# Water: which virtual orbitals to keep

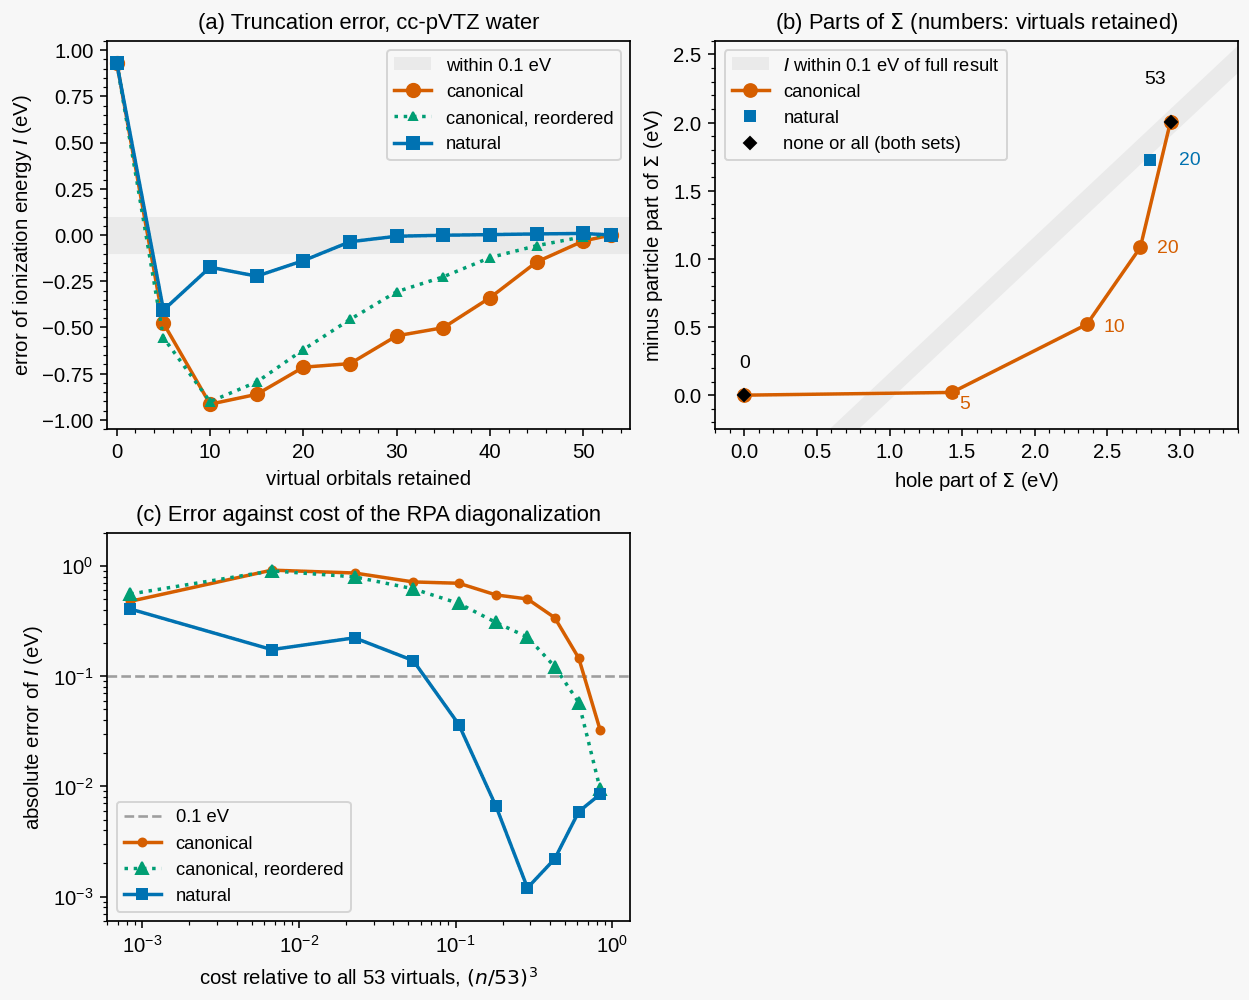

Ionization energy $I$ of water, G0W0 on Hartree-Fock, cc-pVTZ basis. I discard some of the empty (virtual) orbitals to save work; errors are relative to keeping all 53.

Orange curve, panel (a): going from 5 to 10 orbitals makes the result worse. These are canonical orbitals, added from the lowest energy up.

Possible reason: the self-energy $\Sigma$ has a positive hole part and a negative particle part, and $I = I_{\mathrm{HF}} - \Sigma$. If the hole part fills in first, $I$ sinks too low.

Test in (b). From 5 to 10 the orange path moves about 0.9 eV right and 0.5 eV up. So $\Sigma$ rises by 0.4 eV and $I$ should fall by as much. The orange step in (a) agrees.

So a move parallel to the grey band leaves $I$ unchanged, however incomplete both parts are. Are the natural orbitals (blue) better only through such a cancellation? Compare the two sets at 20, measuring what is missing before the upper black diamond:

- canonical: $0.2 - 0.9 = -0.7$ eV
- natural: $0.14 - 0.28 = -0.14$ eV

Some cancellation in both, but the blue square is closer in both directions. The gain is real, and most of it is in the particle part.

That fits how natural orbitals are made: mix the virtuals so that the first few hold as much as possible of the population that electron-pair correlation (MP2) puts there. The particle part depends on closely related pair terms. The hole part has no such direct link.

Is the mixing needed, or just a better order? The green curve keeps the canonical orbitals unmixed and sorts them by that population. It enters the grey band in (a) only a little before orange, so here mixing does most of the work.

Setting for a 0.1 eV tolerance: take the first blue square below the dashed line in (c) and read its cost straight down. That price covers the RPA diagonalization only; making the natural orbitals still needs an MP2 step with all 53 virtuals.